\section*{Plastic contact conductance of Gaussian rough surfaces}

Two nominally flat solids touch in vacuum under a mean pressure $P$. Heat crosses through the contact spots alone; radiation across the gaps is set to zero, and temperature is continuous at a spot. The contact conductance is $h=q/\Delta T$. Here $q$ is the heat flux per nominal area, and $\Delta T$ is the temperature jump found by extrapolating the linear profiles far from the interface to the contact plane. At each \textbf{Predict}, stop and answer before you read on.

\subsection*{Problem 1. One spot}

A circular spot of radius $a$ joins two half-spaces of conductivities $k_1$ and $k_2$. Find its thermal resistance.

\textbf{Predict.} Does the conductance of the spot scale with its area or with its radius?

\textbf{Solution.} Let a heat flow $Q$ enter one half-space with the flux density
\begin{equation}
q_s(r)=\frac{Q}{2\pi a\sqrt{a^2-r^2}},\qquad r<a .
\end{equation}
This is the classical distribution that keeps a disk on a half-space isothermal, so the temperature rise at the centre serves for the whole spot. A surface point source $dQ$ gives the rise $dQ/(2\pi k r)$, hence
\begin{equation}
\theta=\int_0^a\frac{q_s(r)}{2\pi k r}\,2\pi r\,dr=\frac{Q}{4ka}.
\end{equation}
The two sides are in series:
\begin{equation}
R_1=\frac{1}{4k_1a}+\frac{1}{4k_2a}=\frac{1}{2k_sa},\qquad k_s=\frac{2k_1k_2}{k_1+k_2}.
\end{equation}
The conductance $2k_sa$ scales with the radius.

\subsection*{Problem 2. Neighbouring spots}

Replace the spots by $n$ equal ones per unit area. Each feeds a cylindrical cell of radius $b$, with $n\pi b^2=1$ and an insulated side wall. Find how the cell changes the resistance, with $\varepsilon=a/b$.

\textbf{Predict.} If a spot fills its whole cell, what constriction resistance remains?

\textbf{Solution.} Keep the flux density of Problem 1 on the spot and match temperatures averaged over the spot. In a long cell, measured from the extrapolated temperature,
\begin{equation}
\theta=-\frac{Qz}{\pi b^2k}+\sum_{j\ge1}A_jJ_0\!\left(\frac{\delta_jr}{b}\right)e^{-\delta_jz/b},\qquad J_1(\delta_j)=0,\ \delta_j>0 .
\end{equation}
Projecting the flux at $z=0$ on $J_0(\delta_jr/b)$ gives
\begin{equation}
A_j=\frac{Q\sin(\delta_j\varepsilon)}{\pi ka\,\delta_j^2J_0^2(\delta_j)} .
\end{equation}
The average of $J_0(\delta_jr/b)$ over the spot is $2J_1(\delta_j\varepsilon)/(\delta_j\varepsilon)$. The ratio of the cell resistance to $1/(4ka)$ is therefore
\begin{equation}
\psi_{\rm cell}(\varepsilon)=\frac{8}{\pi\varepsilon}\sum_{j\ge1}\frac{\sin(\delta_j\varepsilon)\,J_1(\delta_j\varepsilon)}{\delta_j^3J_0^2(\delta_j)} .
\end{equation}
For a closed formula, adopt the approximation
\begin{equation}
\psi(\varepsilon)=(1-\varepsilon)^{3/2}.
\end{equation}
It equals 1 for an isolated spot and 0 for a spot that fills its cell, where no constriction is left. At $\varepsilon=$ 0.100, the value needed in Problem 6, the first 100 terms of the series give 0.858, and the approximation gives 0.854.

Both sides carry the same factor, so $n$ parallel spots per unit area give
\begin{equation}
h=\frac{2k_s\,na}{\psi(\varepsilon)} .
\end{equation}

\subsection*{Problem 3. Load and contact area}

The surface heights $z_1$ and $z_2$, each measured from its mean plane towards the other solid, are independent, isotropic, homogeneous Gaussian fields with rms values $\sigma_1$ and $\sigma_2$. The mean planes are a distance $Y=L\sigma$ apart. Relate $L$ to the load.

\textbf{Predict.} Which combination of the two heights decides whether a point is in contact?

\textbf{Solution.} The sum $z=z_1+z_2$ decides. It is Gaussian with $\sigma^2=\sigma_1^2+\sigma_2^2$. Plastic flattening is modelled by truncation: contact occupies the region $z>Y$, and the surfaces elsewhere keep their shape. The contact fraction is
\begin{equation}
\frac{A_r}{A}=\int_L^\infty\frac{e^{-x^2/2}}{\sqrt{2\pi}}\,dx=\frac12\,\mathrm{erfc}\!\left(\frac{L}{\sqrt2}\right).
\end{equation}
Let the softer solid flow at a uniform contact pressure $H$, its hardness. Force balance $PA=HA_r$ then gives
\begin{equation}
\mathrm{erfc}\!\left(\frac{L}{\sqrt2}\right)=\frac{2P}{H},\qquad \varepsilon^2=n\pi a^2=\frac{P}{H}.
\end{equation}

\subsection*{Problem 4. The sum of the radii}

Problem 2 needs $na$, the sum of the radii per unit area. Find it from the surface statistics.

\textbf{Predict.} Which geometric property of a set of circles measures the sum of their radii?

\textbf{Solution.} Their total perimeter does: it is $2\pi na$ per unit area. Take it equal to the length $\ell$ of the contour $z=Y$ per unit area.

Between the levels $Y$ and $Y+dY$ lies a strip of local width $dY/|\nabla z|$. Integrating $|\nabla z|$ over the area of the strip gives $\ell\,dY$. At one point $\langle z\,\partial_xz\rangle=\tfrac12\partial_x\langle z^2\rangle=0$, and likewise for $y$, so the Gaussian variables $z$ and $\nabla z$ are independent. Hence
\begin{equation}
\ell=\frac{e^{-L^2/2}}{\sqrt{2\pi}\,\sigma}\,\langle|\nabla z|\rangle .
\end{equation}
Let each slope component have rms value $s$, and let $m=\langle|\partial_xz|\rangle$ be the mean absolute slope along a line. Then
\begin{equation}
m=s\sqrt{\frac2\pi},\qquad \langle|\nabla z|\rangle=s\sqrt{\frac\pi2}=\frac{\pi m}{2}.
\end{equation}
Slope variances add, so $m^2=m_1^2+m_2^2$. Setting $\ell=2\pi na$ yields
\begin{equation}
na=\frac{m}{\sigma}\,\frac{e^{-L^2/2}}{4\sqrt{2\pi}} .
\end{equation}

\subsection*{Problem 5. The conductance and its power law}

Assemble $h$, and find how it responds to pressure.

\textbf{Predict.} If the pressure doubles, does $h$ rise by a factor near 2 or near $\sqrt2$?

\textbf{Solution.} Problems 2 to 4 combine to
\begin{equation}
\boxed{\,h=k_s\,\frac{m}{\sigma}\,\frac{e^{-L^2/2}}{2\sqrt{2\pi}\,\bigl(1-\sqrt{P/H}\bigr)^{3/2}},\qquad \mathrm{erfc}\!\left(\frac{L}{\sqrt2}\right)=\frac{2P}{H}\,}
\end{equation}
Write $p=P/H$ and $\varphi=e^{-L^2/2}/\sqrt{2\pi}$. Since $dp/dL=-\varphi$ and $d\varphi/dL=-L\varphi$, the local exponent is
\begin{equation}
\frac{d\ln h}{d\ln p}=\frac{Lp}{\varphi}+\frac{3\sqrt p}{4(1-\sqrt p)} .
\end{equation}
For $L>0$ the first term is below 1, because $Lp=\int_L^\infty L\varphi(x)\,dx<\int_L^\infty x\varphi(x)\,dx=\varphi(L)$. The second term, from the crowding of spots, is positive. At $p=$ 0.0100 the sum is 0.956, so the factor is near 2.

A power law replaces the implicit formula:
\begin{equation}
h\approx\frac54\,k_s\,\frac m\sigma\left(\frac PH\right)^{19/20}.
\end{equation}
At the nine separations $L=9/4,\,5/2,\,\ldots,\,17/4$ it agrees with the boxed formula to within a relative difference of 1/50.

\subsection*{Problem 6. Indium-coated copper against polished silicon}

A copper block with an indium coating 50 \textmu m thick is pressed at 0.1 MPa against polished silicon that is thicker than the coating. The heat flux is 50 W/cm$^2$. Find $h$ and the temperature jump.

The silicon conductivity is $k_2=$ 130 W/(m\,K), a compiled value (Ioffe Institute). The other properties are assumed parameters of a model contact:
\begin{itemize}
\item indium: $k_1=$ 80 W/(m\,K) and $H=$ 10 MPa;
\item indium surface: $\sigma_1=$ 200 nm and $m_1=$ 0.05;
\item silicon surface: $\sigma_2=$ 2 nm and $m_2=$ 0.005.
\end{itemize}

\textbf{Predict.} Should $k_1$ belong to copper or to indium?

\textbf{Solution.} The cell size decides. First,
\begin{equation}
\frac PH=0.0100,\qquad L=2.33,\qquad \varepsilon=0.100.
\end{equation}
The combined roughness is $\sigma=$ 200 nm and the combined slope is $m=$ 0.0502. Since $n\pi a^2=P/H$, the equal-spot radius is
\begin{equation}
a=\frac{P/H}{\pi\,(na)},
\end{equation}
which gives $a=$ 1.90 \textmu m and $b=a/\varepsilon=$ 19.0 \textmu m. Across the coating, of thickness $t$, the slowest non-uniform term of Problem 2 decays by $e^{-\delta_1t/b}$ with $\delta_1t/b=$ 10.1, which is a factor below $1/1000$. The constriction on the coated side thus lies in the indium, and $k_1$ is the indium value.

With $k_s=$ 99.0 W/(m\,K), the boxed formula gives
\[
h=38.8\ \mathrm{W/(cm^2\,K)},\qquad \Delta T=\frac qh=1.29\ \mathrm{K}.
\]
The power law gives 39.2 W/(cm$^2$\,K).

\textbf{Predict.} Is the contact or the bulk of the coating the larger resistance?

The contact contributes $1/h=$ 2.57 mm$^2$\,K/W and the coating $t/k_1=$ 0.625 mm$^2$\,K/W, so the contact is the larger term in this model. Doubling the pressure multiplies $h$ by 1.95, which lowers the contact jump at the same flux to 0.660 K.

The thermal resistance of unit area is plotted against the pressure for the contact, from the boxed formula, and for the indium coating, with the thickness held at 50 \textmu m and the hardness, conductivities and surface data at the values of this problem. The contact term falls steadily with pressure, while the coating term stays constant. At the marked pressure of 0.1 MPa the contact is still the larger resistance; the two lines cross at a higher pressure, beyond which the coating is the larger one.

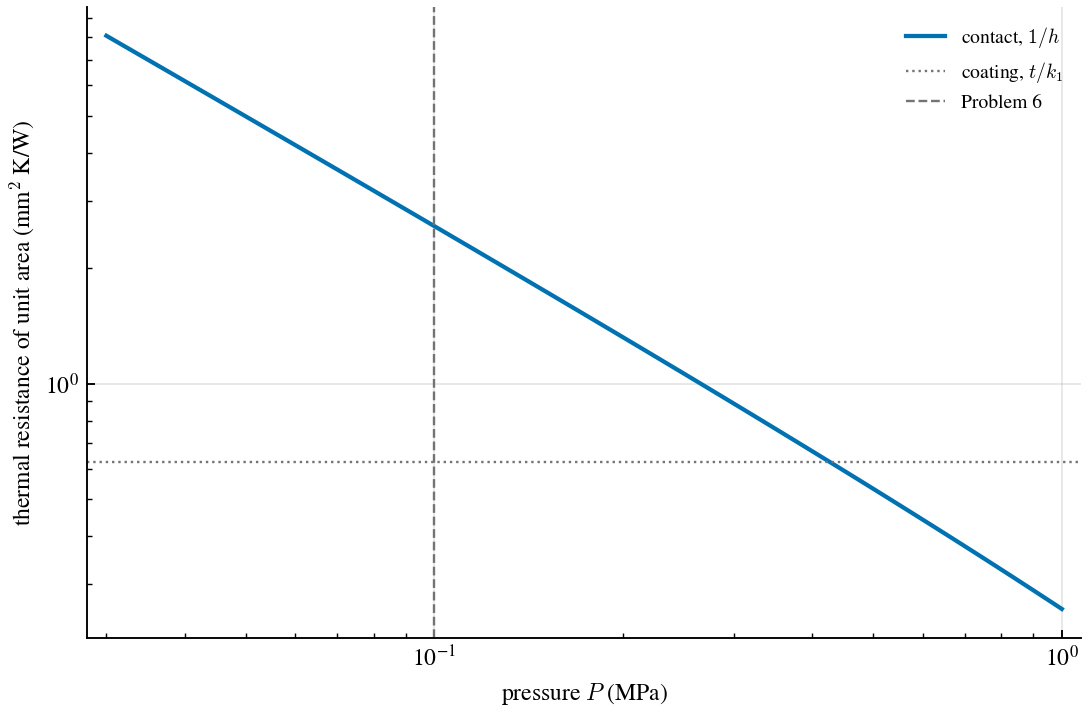

